Anderson theorem for nonmagnetic disorder

Conventions. Electrons of mass mₑ in a volume Ω have the one-particle Hamiltonian h = p²/(2mₑ) + U(r) − μ, where μ is the chemical potential. The real, spin-independent potential U contains the impurities, the walls and any static mean field of the other electrons. The orthonormal orbitals φₙ(r) obey hφₙ = ξₙφₙ. A contact attraction of strength V > 0 acts between opposite spins in the states with |ξₙ| < ε_D and is treated in mean-field theory. Here ε_D = k_Bθ_D, with θ_D the Debye temperature. There is no magnetic field. Densities of states are counted per spin direction and per unit volume, T is the temperature, and γ is Euler's constant.

Problem 1. Time-reversed partners

Time reversal acts on a spinor with components (u, v) as Θ(u, v) = (−v*, u*). Show that the state φₙ↑ has an orthogonal partner of the same energy, whatever U is. What does an exchange term Jσ_z with constant J do to the two partners?

Solution. The scalar product of (u, v) with its image has the integrand −u*v* + v*u* = 0, so the two are orthogonal. Since h is real, the complex conjugate of hφₙ = ξₙφₙ is hφₙ* = ξₙφₙ*. The states

|n⟩ = φₙ↑ and Θ|n⟩ = φₙ*↓   (1)

therefore share the energy ξₙ. No translation symmetry was used, so this doublet exists for any arrangement of impurities.

For the exchange term, Θσ_z(u, v) = (v*, u*) and σ_zΘ(u, v) = (−v*, −u*), so Θσ_z = −σ_zΘ. The partners then have the energies ξₙ + J and ξₙ − J. In what follows, nonmagnetic means that the perturbation commutes with Θ, as U does.

Problem 2. The quasiparticle spectrum

Up to a constant, the mean-field Hamiltonian is

H = Σ_σ ∫ ψ_σ† h ψ_σ d³r − ∫ [Δ(r) ψ↑†ψ↓† + Δ(r)* ψ↓ψ↑] d³r,

with Δ(r) = V⟨ψ↓(r)ψ↑(r)⟩ and the fields restricted to the states with |ξₙ| < ε_D. Find the excitation energies for a uniform, real Δ > 0.

Solution. Expand the fields in the partners (1): ψ↑ = Σₙ φₙaₙ and ψ↓ = Σₙ φₙ*bₙ. The coefficient of aₙ†bₘ† in H is −∫ Δ φₙ*φₘ d³r. For uniform Δ, orthonormality makes it −Δ for m = n and zero otherwise. Each state is thus coupled to its time-reversed partner and to no other:

H = Σₙ [ξₙ(aₙ†aₙ + bₙ†bₙ) − Δ(aₙ†bₙ† + bₙaₙ)].

Introduce the column Ψₙ with components aₙ and bₙ†. Using bₙ†bₙ = 1 − bₙbₙ† gives H = Σₙ Ψₙ†BₙΨₙ + constant, where the 2 × 2 matrix Bₙ has the rows (ξₙ, −Δ) and (−Δ, −ξₙ). Its trace vanishes and its square is ξₙ² + Δ² times the unit matrix. Its eigenvalues are therefore ±Eₙ, with

Eₙ = √(ξₙ² + Δ²).   (2)

Filling the upper mode or emptying the lower one each costs Eₙ. Disorder moves the ξₙ, but it cannot bring an excitation energy below Δ.

The exchange term of Problem 1 adds J times the unit matrix to Bₙ. For |J| < Δ the excitation energies become Eₙ ± J, and the lower bound drops to Δ − |J|. The degeneracy of the partners is thus needed for (2).

Problem 3. The gap equation

Evaluate Δ(r) from the spectrum (2). State premises under which the uniform gap is self-consistent, and derive the equation that fixes it.

Solution. In equilibrium ⟨bₙaₙ⟩ is the off-diagonal element of f(Bₙ), where f(E) = 1/2 − (1/2) tanh(E/(2k_BT)) is the Fermi function. Since tanh is odd and Bₙ has the eigenvalues ±Eₙ,

f(Bₙ) = 1/2 − Bₙ F(ξₙ), with F(ξ) = tanh(E/(2k_BT))/(2E) and E = √(ξ² + Δ²).

Hence ⟨bₙaₙ⟩ = ΔF(ξₙ), while averages between different doublets vanish. The orbitals of two partners multiply to |φₙ|², so

Δ(r) = VΔ Σₙ |φₙ(r)|² F(ξₙ).   (3)

With the local density of states N(r, ξ) = Σₙ |φₙ(r)|² δ(ξ − ξₙ), the sum is ∫ N(r, ξ)F(ξ) dξ over the pairing window. The uniform gap is self-consistent if this integral is independent of r and equals 1/V. Take two premises.

(A) Energy intervals narrow compared with the larger of Δ and k_BT contain many levels, and N(r, ξ) averaged over such intervals has one value N(0) for all r and all |ξ| < ε_D.

(B) The disorder leaves V and ε_D unchanged.

Under (A), dividing (3) by Δ gives

1/V = N(0) ∫ dξ tanh(E/(2k_BT))/(2E), with ξ from −ε_D to ε_D.   (4)

A part of the density of states that is odd in ξ would drop out, because F is even.

The orbitals and the individual levels have disappeared from (4). Under (A) and (B), the gap Δ(T) and the temperature T_c at which it vanishes depend on nonmagnetic disorder only through λ = N(0)V. This is the Anderson theorem.

Problem 4. Gap and transition temperature

Solve (4) at T = 0 and at T = T_c for weak coupling, exp(−1/λ) ≪ 1. Find the response of both solutions to a small change of λ.

Solution. At T = 0 the hyperbolic tangent equals 1, and (4) becomes 1/λ = arsinh(ε_D/Δ₀). Thus

Δ₀ = ε_D/sinh(1/λ) ≈ 2ε_D exp(−1/λ).   (5)

At T_c put Δ = 0, z = ξ/(2k_BT_c) and Z = ε_D/(2k_BT_c). Integration by parts gives

1/λ = ∫ (tanh z)/z dz = tanh Z ln Z − ∫ (ln z)/cosh²z dz,

both integrals running from 0 to Z. For Z ≫ 1 the last one tends to the definite integral from 0 to ∞, whose value is −ln(4e^γ/π). Then 1/λ = ln(4e^γ Z/π), or

k_BT_c = (2e^γ/π) ε_D exp(−1/λ).   (6)

The ratio Δ₀/(k_BT_c) = πe^(−γ) = 1.764 contains neither λ nor the disorder. Differentiating the logarithms of the weak-coupling forms at fixed ε_D gives

δT_c/T_c = δΔ₀/Δ₀ = δλ/λ².   (7)

Problem 5. Dependence on the mean free path

Clean free electrons of kinetic energy ε have the density of states N₀√(ε/E_F), where E_F = ħ²k_F²/(2mₑ) and N₀ = mₑk_F/(2π²ħ²). Model the disorder by spreading each level into a Lorentzian of constant half-width ħ/(2τ) about its unshifted centre, with μ = E_F ≫ ε_D held fixed. Keep (A) and (B). Express N(0) and the shift of T_c through the mean free path ℓ = v_Fτ, where v_F = ħk_F/mₑ.

Solution. Since E_F = ħk_Fv_F/2, the half-width in units of E_F is η = ħ/(2τE_F) = 1/(k_Fℓ). Add the Lorentzian weights at the energy E_F and substitute ε = E_F s²:

N(0)/N₀ = (2η/π) ∫ s² ds/[(s² − 1)² + η²], with s from 0 to ∞.

The integrand is even, so the integral is half that over the real axis. In the upper half-plane there are poles at w = √(1 + iη) and at −w*, with residues w/(4iη) and w*/(4iη). The integral is therefore π Re w/(2η), and

N(0)/N₀ = Re √(1 + iη) = √[(1 + √(1 + η²))/2] = 1 + η²/8 + O(η⁴).

Now insert δλ/λ = η²/8 into (7), with λ = N₀V the clean value. For λ(k_Fℓ)² ≫ 1,

δT_c/T_c = δΔ₀/Δ₀ ≈ 1/[8λ(k_Fℓ)²].   (8)

In this model T_c and Δ₀ keep their clean values to leading order in 1/(k_Fℓ). The width ħ/(2τ) enters through its ratio to E_F; no condition on its ratio to Δ₀ was needed.

Problem 6. A grain with discrete levels

Give up the continuum in (A). Take equally spaced doublets with spacing d = 1/(N(0)Ω), replace each |φₙ|² in (3) by 1/Ω, and set T = 0. For an even electron number, put μ midway between two levels. For an odd number, put μ on a level that holds the single unpaired electron. For d ≪ ε_D and weak coupling, find the mean-field gap and the spacing at which it vanishes.

Solution. The coupling per doublet is V/Ω = λd. Write x = Δ/d. In the even grain ξ = ±(j + 1/2)d with j = 0, …, M − 1 and ε_D = Md. The two signs contribute equally, so (3) gives

1/λ = Σ 1/√((j + 1/2)² + x²), j = 0, …, M − 1 (even).   (9)

In the odd grain both a†b† and ba annihilate the singly occupied doublet at ξ = 0, which therefore drops out of (3). The others lie at ξ = ±jd with j = 1, …, M and ε_D = (M + 1/2)d:

1/λ = Σ 1/√(j² + x²), j = 1, …, M (odd).   (10)

Both sums decrease monotonically to zero as x grows. A solution with Δ > 0 thus exists precisely when the sum at x = 0 exceeds 1/λ, which is ln(2ε_D/Δ₀) by (5).

At x = 0 the odd sum is the harmonic number H(M) ≈ ln M + γ. The even sum is 2H(2M) − H(M) ≈ ln(4M) + γ. With M ≈ ε_D/d the cutoff cancels, and the critical spacings are

d_even = 2e^γ Δ₀ = 3.56 Δ₀,   d_odd = (e^γ/2) Δ₀ = 0.891 Δ₀.   (11)

For smaller spacings, write each sum as a sum of g(s) = 1/(2√(s² + x²)) over levels of both signs and apply Poisson's summation formula. The zeroth harmonic is the integral of g up to the cutoffs, arsinh(ε_D/Δ) ≈ ln(2ε_D/Δ). For M → ∞ the harmonics ±ν each give ∫ g(s) cos(2πνs) ds = K₀(2πνx), where the integral covers the real axis and K₀ is the modified Bessel function. The half-integer positions of the even grain supply a factor (−1)^ν. For the odd grain the missing term g(0) = d/(2Δ) has to be subtracted. Equating each result to ln(2ε_D/Δ₀) yields

ln(Δ/Δ₀) = 2 Σ (−1)^ν K₀(2πνΔ/d) (even),   (12)

ln(Δ/Δ₀) = −d/(2Δ) + 2 Σ K₀(2πνΔ/d) (odd),   (13)

with ν = 1, 2, 3, …. Because K₀ decays exponentially at large argument, both gaps tend to Δ₀ for d ≪ Δ₀. The even gap does so exponentially, and the odd gap as Δ ≈ Δ₀ − d/2.

Problem 7. Application to small Al grains

Model an Al grain as a free-electron sphere of diameter D. Use the compiled Debye temperature of Al, θ_D = 428 K (Wikipedia). Take an assumed electron density nₑ = 1.8 × 10²⁹ m⁻³, an assumed coupling λ = N₀V = 0.17 and an assumed disorder strength k_Fℓ = 20. All results below belong to this model.

(a) Find Δ₀, T_c and their shift by disorder in a large sample.
(b) With N(0) = N₀, find the gap as a function of grain size and the diameters at which it vanishes.

Solution. (a) The density gives k_F = (3π²nₑ)^(1/3) = 17.5 nm⁻¹, E_F = 11.6 eV and N₀ = 11.6 eV⁻¹ nm⁻³. The cutoff is ε_D = 36.9 meV, less than a hundredth of E_F. Equations (5) and (6) give

Δ₀ = 0.206 meV,   T_c = 1.35 K.

The mean free path is ℓ = 1.14 nm, and the half-width ħ/(2τ) = 581 meV is more than a thousand times Δ₀. Nevertheless (8) raises T_c and Δ₀ by no more than the fraction 0.18 percent, to leading order.

(b) With Ω = πD³/6, the diameter that belongs to a spacing d is

D = [6/(πN₀d)]^(1/3).

Solving (12) and (13) gives the following values. The entry "none" means that there is no solution with Δ > 0.

d/Δ₀     D (nm)     Δ/Δ₀, even     Δ/Δ₀, odd
1/10     20.0     1.000     0.949
1/2     11.7     1.000     0.700
1     9.3     0.998     none
2     7.4     0.929     none
3     6.4     0.644     none

By (11), the mean-field gap vanishes at D = 9.65 nm in the odd grain and at D = 6.08 nm in the even grain. At the smaller of these diameters ε_D/d = 50, so the premise d ≪ ε_D of Problem 6 is met throughout the table.

The mean-field gap Δ/Δ₀ at T = 0 is plotted against the diameter D for both parities, with Δ₀ = 0.206 meV and N₀ = 11.6 eV⁻¹ nm⁻³ held fixed. The even grain stays close to the bulk gap until shortly before it loses it at 6.08 nm, whereas the odd grain still lies at 0.949 Δ₀ for D = 20.0 nm. Between the two marked diameters only the even grain has a gap.

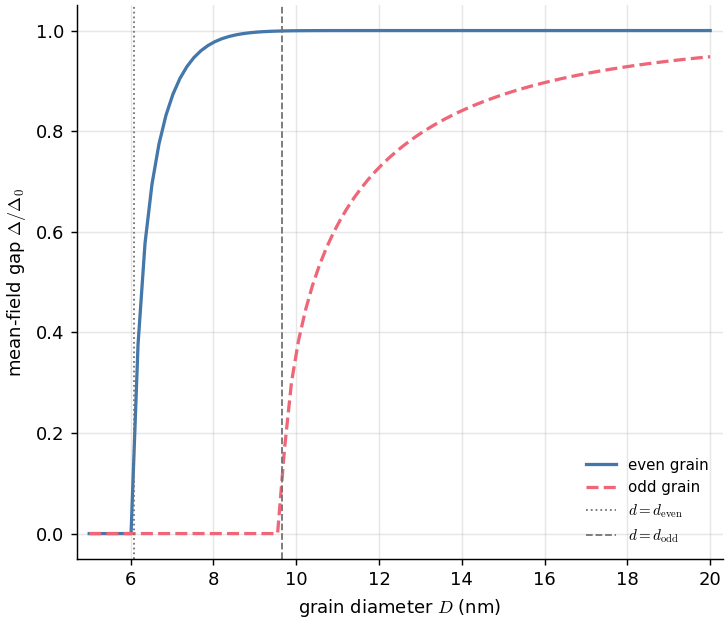

The time-reversed partners (1) exist at each of these sizes. In the mean-field model of Problem 6, the replacement of |φₙ|² by 1/Ω makes Δ uniform, so the pair spectrum has the form (2). Within that model, the passage from the sum (3) to the integral (4) at T = 0 rests on d ≪ Δ₀, that is, on D³ ≫ 6/(πN₀Δ₀) = (9.28 nm)³. At d = Δ₀ the even grain keeps its gap to within one percent, while the odd grain with the same λ and ε_D has none. Once the level spacing approaches Δ₀, the product N(0)V therefore no longer determines the gap.